# Fitting two couplings to two levels

In a nearest-neighbour tight-binding model of silicon, the levels at Γ fix the site energies $E_s=-4.36$ eV and $E_p=1.71$ eV. Two couplings remain to place the s–p levels at X: $V$ between s and p, and $V_*$ between p and an added excited orbital s\* at energy $E_*$. The levels $E$ satisfy

$$E-E_p=\frac{V^2}{E-E_s}+\frac{V_*^2}{E-E_*}.$$

The targets, from an empirical pseudopotential calculation, are $X_{1v}=-8.33$ eV and $X_{1c}=0.95$ eV. Each target turns the equation into a curve of allowed couplings, and the fit is their crossing.

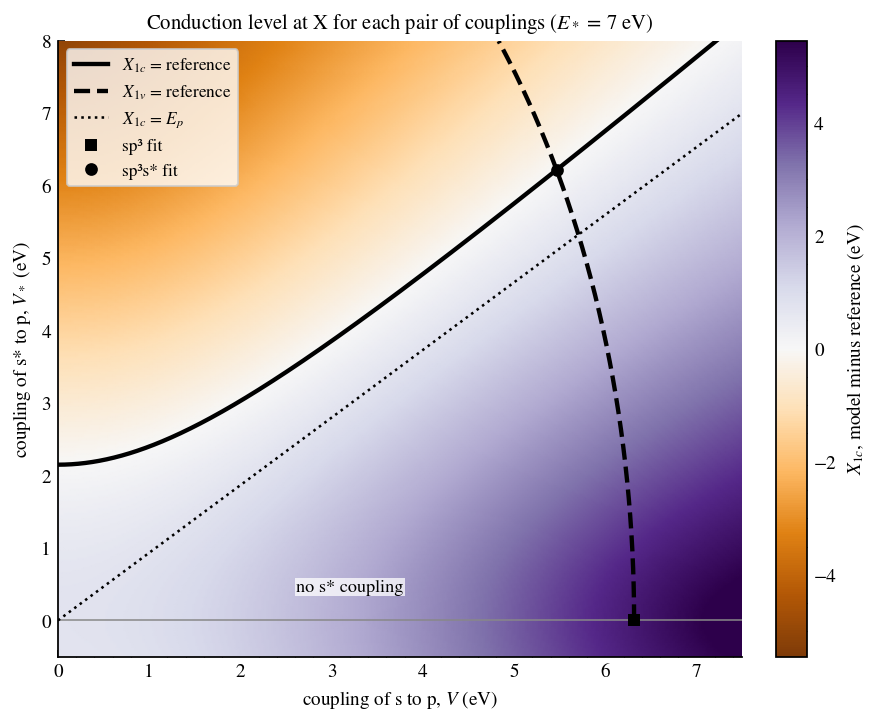

Start at the square, where s\* is uncoupled, and climb the dashed curve. $X_{1v}$ stays correct all the way, while the colour shows the error in $X_{1c}$ draining to zero at the circle.

The slopes follow from level repulsion. $X_{1v}$ lies below all three site energies, so both couplings push it down: as $V_*$ grows, $V$ must shrink. $X_{1c}$ lies between s and s\*, which push it in opposite directions, so along the solid curve the couplings grow together. On the dotted line the two pushes cancel. The target lies below $E_p$, so the solid curve stays above that line and never reaches $V_*=0$. Its height at the left edge is the least s\* coupling that can place $X_{1c}$ correctly.

The remaining setting is $E_*$, here 7 eV. At fixed $V$, each curve's height scales as $\sqrt{E_*-E}$, with $E$ its target level. Raising $E_*$ to 12 eV therefore stretches the solid curve by $\sqrt{11.05/6.05}=1.35$, but the dashed one by only $\sqrt{20.33/15.33}=1.15$. The crossing moves to $V\approx5.2$, $V_*\approx8.1$ eV. Compare this with the circle: $V$ hardly changes, and $V_*$ absorbs most of the adjustment. Both fits reproduce both levels exactly, so choosing $E_*$ requires a further level or band property.